## Posing the problem

**The geometry.** A layer of uniform, isotropic resistivity $\rho$, thickness $t$ and width $W$ has the sheet resistance $R_s=\rho/t$. The coordinates $x$ (along the layer) and $y$ (upward) are measured in units of $t$, so the layer fills $0<y<1$. A metal covers the top face for all $x>0$, across the full width, and is an equipotential at $V=0$. The specific contact resistivity $\rho_c$, the interface voltage per normal current density, is zero. All other faces are insulating. A steady current $I$ arrives from $x\to-\infty$ and leaves through the metal.

**The equations.** Write $V=(\rho I/W)\,u(x,y)$. Ohm's law becomes $\mathbf J=-(I/Wt)\nabla u$, and charge conservation gives $\nabla^2u=0$. On the insulating faces $\partial u/\partial y=0$, on the metal $u=0$, and $u\to0$ as $x\to+\infty$. Far to the left the current is uniform, so

$$u\to-x+\lambda\qquad(x\to-\infty),\tag{1}$$

with a constant $\lambda$ to be found.

**What is counted as contact resistance.** Take a cross-section at a distance $L=-xt$ before the contact edge. For $L/t\to\infty$, (1) gives its resistance to the metal as

$$\frac VI=\frac{R_sL}{W}+R,\qquad RW=\lambda\rho=R_s\,\lambda t.\tag{2}$$

The first term belongs to the layer up to the edge. The remainder $R$ equals the resistance of an extra length $\lambda t$ of layer.

**Why finding one solution is enough.** We require finite dissipation near the edge $(0,1)$, which means that $|\nabla u|^2$ is integrable there. The difference $D$ of two such solutions carries no net current at either end, and on each face either $D$ or its normal derivative vanishes. Green's identity then gives $\iint|\nabla D|^2\,dx\,dy=0$. Hence $D$ is constant, and the constant is zero because $D=0$ on the metal.

## Route 1: conformal mapping and an image

**Opening the strip.** With $z=x+iy$, the map $\zeta=e^{\pi z}$ takes the layer to the upper half-plane. The bottom face goes to $\zeta>0$, the bare top face to $-1<\zeta<0$, and the contact to $\zeta<-1$. The far left end shrinks to the point $\zeta=0$.

**Why a square root comes next.** The boundary condition changes type at $\zeta=-1$. The principal root

$$s=\sqrt{1+\zeta}$$

folds the boundary into a right angle at that point and maps the layer to the first quadrant. The positive real axis is insulating, the positive imaginary axis is the metal, and the current enters at $s=1$.

**The strength and sign of the image.** A conformal map preserves Laplace's equation, both boundary conditions and the flux through any curve. The unit flux of $-\nabla u$ issues from a point on a straight insulating edge and spreads over the angle $\pi$. The singular part of $u$ is therefore $-\pi^{-1}\ln|s-1|$. A sink of equal strength at $s=-1$ completes the solution:

$$u=\frac1\pi\ln\left|\frac{s+1}{s-1}\right|.\tag{3}$$

This vanishes on the imaginary axis and as $s\to\infty$. It is even under reflection in the real axis, so no current crosses that axis.

**Where the logarithm of 2 comes from.** Since $s^2-1=\zeta$ and $|\zeta|=e^{\pi x}$, multiplying numerator and denominator in (3) by $s+1$ gives

$$u=-x+\frac2\pi\ln|1+s|.$$

As $x\to-\infty$, $s\to1$, and comparison with (1) yields

$$\lambda=\frac{2\ln2}{\pi}.\tag{4}$$

**Checking the current and the edge.** The potential is the real part of $\Phi=-z+(2/\pi)\ln(1+s)$. With $ds/dz=\pi(s^2-1)/2s$ we find $d\Phi/dz=-1/s$, so $J_x-iJ_y=I/(Wts)$. On the contact $s=i\sqrt{e^{\pi x}-1}$, and

$$J_y=\frac{I}{Wt}\,\frac1{\sqrt{e^{\pi x}-1}}.$$

The last factor integrates to 1 over $0<x<\infty$, so the metal collects the whole current $I$. Near the edge $s^2\approx-\pi(z-i)$. Thus $|\nabla u|^2$ grows as the inverse distance from the edge, which is integrable in two dimensions.

The position $x$ runs from the bare layer into the contact in the plot, which shows the potential (3) on the bottom face, $y=0$, and on the top face, $y=1$. One thickness before the edge both curves are already close to the straight line $\lambda-x$; the top potential then falls to zero at the edge as a square root, while the bottom potential decays gradually under the metal. Continued past the edge, the line reaches zero at $x=\lambda\approx$ 0.441, the extra length of layer in units of $t$.

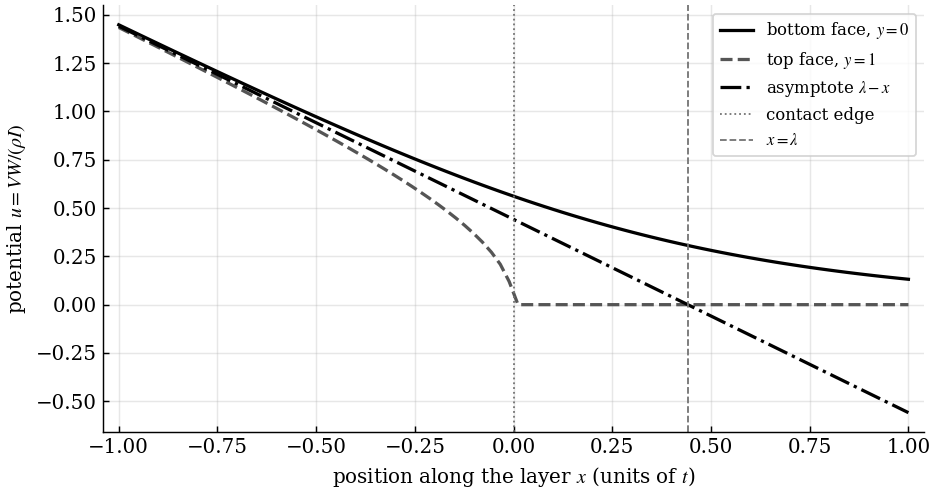

## Route 2: mode matching and residues

**Two sets of wavenumbers.** Separate variables in each half of the strip. Two insulating faces select $q_n=n\pi$. An insulating bottom with a grounded top selects $k_m=(m+\tfrac12)\pi$. Discarding the modes that grow exponentially away from $x=0$ leaves

$$u=\lambda-x+\sum_{n\ge1}a_ne^{q_nx}\cos q_ny\qquad(x<0),$$

$$u=\sum_{m\ge0}b_me^{-k_mx}\cos k_my\qquad(x>0).$$

Here $\lambda$ is again unknown.

**Matching at the edge plane.** Both $u$ and $\partial u/\partial x$ are continuous at $x=0$. Project these conditions on the functions $\cos k_my$, which are complete and orthogonal on $0<y<1$ with squared norm $\tfrac12$. The overlap integral, valid also for $q_0=0$, is

$$\int_0^1\cos q_ny\,\cos k_my\,dy=\frac{(-1)^{m+n}k_m}{k_m^2-q_n^2}.$$

With $A_n=(-1)^na_n$, the two conditions read

$$\frac{b_m}2=(-1)^m\left[\frac\lambda{k_m}+\sum_{n\ge1}\frac{A_nk_m}{k_m^2-q_n^2}\right],$$

$$-\frac{b_m}2=(-1)^m\left[-\frac1{k_m^2}+\sum_{n\ge1}\frac{A_nq_n}{k_m^2-q_n^2}\right],$$

where the second has been divided by $k_m$.

**One function holds all the unknowns.** Define

$$f(k)=-\frac1{k^2}+\frac\lambda k+\sum_{n\ge1}\frac{A_n}{k-q_n}.\tag{5}$$

The sum and the difference of the matching conditions are

$$f(k_m)=0,\qquad b_m=-(-1)^mf(-k_m).\tag{6}$$

We therefore need a function of the form (5), with poles at the $q_n$ and zeros at the $k_m$.

**Building it from its zeros and poles.** With $w=k/\pi$, take

$$F(k)=-\frac1{k^2}\prod_{n\ge1}\frac{1-k/k_{n-1}}{1-k/q_n}=-\frac{\sqrt\pi}{k^2}\,\frac{\Gamma(1-w)}{\Gamma(\tfrac12-w)}.\tag{7}$$

The product converges because its factors differ from 1 by $O(n^{-2})$. The second form follows from Euler's product for the gamma function.

**Why no exponential factor is missing.** A factor $e^{\beta k}$ would keep the zeros and poles but shift the coefficient of $1/k$, so we must show that $F$ itself has the form (5). For $\operatorname{Re}w\le0$, Stirling's formula makes the gamma ratio $O(|w|^{1/2})$. For $\operatorname{Re}w>0$, the reflection formula turns the ratio into $\cot(\pi w)\,\Gamma(w+\tfrac12)/\Gamma(w)$. The cotangent is uniformly bounded on the circles $|w|=N+\tfrac12$ with integer $N$. On these circles, then, $F=O(|k|^{-3/2})$. By Cauchy's integral formula $F$ equals the sum of its principal parts, with no entire function added, and we may set $f=F$.

**Reading off the constant.** Expand the product in (7) to first order in $k$. The coefficient of $1/k$ in $F$ is

$$\lambda=\sum_{n\ge1}\left(\frac1{k_{n-1}}-\frac1{q_n}\right)=\frac2\pi\left(1-\frac12+\frac13-\frac14+\cdots\right)=\frac{2\ln2}\pi.\tag{8}$$

The extra length is thus the sum of the differences between the decay lengths of corresponding modes under the metal and in the bare layer.

**Checking the edge without the map.** Put $C_n=4^{-n}\binom{2n}{n}$. At $w=n$ the function $\Gamma(1-w)$ has the residue $(-1)^n/(n-1)!$. Also $\Gamma(\tfrac12-n)=(-1)^n\sqrt\pi/(n!\,C_n)$ and $\Gamma(m+\tfrac12)=\sqrt\pi\,m!\,C_m$. The residues of (7), together with (6), then give

$$A_n=-\frac{C_n}{q_n},\qquad b_m=(-1)^m\frac{C_m}{k_m}.$$

Since $C_n\sim(\pi n)^{-1/2}$, both sets of coefficients fall as the power $-3/2$ of their index. The decaying modes contribute $\tfrac12\sum q_na_n^2+\tfrac12\sum k_mb_m^2$ to $\iint|\nabla u|^2\,dx\,dy$, and both sums converge. By uniqueness, the two series represent the function (3).

## Reading the result

**The resistance of the perfect contact.** Either (4) or (8), inserted in (2), gives

$$RW=\frac{2\ln2}{\pi}\,\rho,$$

which is independent of the thickness. The equivalent extra length of layer is 0.441 $t$.

**What a thin-sheet analysis makes of it.** The transmission-line model assigns one potential $V(X)$ and one layer current $I(X)$ to the cross-section at $X=xt$ under the metal:

$$\frac{dV}{dX}=-\frac{R_s}{W}I,\qquad\frac{dI}{dX}=-\frac{W}{\rho_c}V.$$

For a long contact both decay as $e^{-X/L_T}$, with the transfer length $L_T=\sqrt{\rho_c/R_s}$. The ratio $V(0)/I(0)$ gives $RW=\sqrt{\rho_cR_s}$, which vanishes with $\rho_c$. Equating this expression to $\lambda R_st$ assigns the resistance of the layer's own current spreading to the interface:

$$L_T^{\rm app}=\lambda t,\qquad\rho_c^{\rm app}=\left(\frac{2\ln2}\pi\right)^2R_st^2.$$

The apparent contact resistivity is 0.195 $R_st^2$, although the true one is zero.

**Why it is a floor.** By Thomson's theorem, the current in a linear resistive medium minimises the dissipation among all charge-conserving distributions with the same total current. An interface with $\rho_c>0$ adds the non-negative amount $\rho_c\int J_y^2\,dA$, taken over the contact area, to the dissipation of each distribution. It therefore cannot lower the minimum. Hence $RW\ge\lambda\rho$, and the thin-sheet reading $(RW)^2/R_s$ is at least $\lambda^2\rho t$.

**Aluminium on a deep phosphorus diffusion.** Model the aluminium as an equipotential and the diffusion as a uniform layer above an insulating junction. Assume $\rho=$ 0.001 Ω cm, $t=$ 2 µm and $W=$ 50 µm, so that $R_s=$ 5 Ω per square. In this model a perfect contact adds 0.0883 Ω, the resistance of 0.883 µm of layer. The thin-sheet analysis reports $\rho_c^{\rm app}=$ 3.89 × 10⁻⁸ Ω cm².

## What each route assumes

**Both routes** use steady, local, ohmic conduction with constant isotropic $\rho$. The metal is a full-width equipotential on the flat top face, with $\rho_c=0$, and the other faces are insulating. The contact and the bare layer are both semi-infinite, and the dissipation near the edge is finite.

**Route 1** uses the conformal invariance of the two-dimensional Laplace equation and of the conditions $u=0$ and $\partial u/\partial n=0$. The premise $\rho_c=0$ enters through the image, which makes the contact an equipotential. For $\rho_c>0$ the contact condition would be $u+(\rho_c/\rho t)\,\partial u/\partial y=0$, which (3) does not satisfy.

**Route 2** uses separability in each half of the strip, completeness of the cosines and term-by-term projection of the series. The premise $\rho_c=0$ enters through the wavenumbers $k_m$, whose equal spacing turns the product (7) into a ratio of gamma functions. For $\rho_c>0$ they would be the roots of $k\tan k=\rho t/\rho_c$. The decay of $F$ on large circles establishes the expansion (5), and the finite-dissipation condition identifies the resulting series as the unique solution.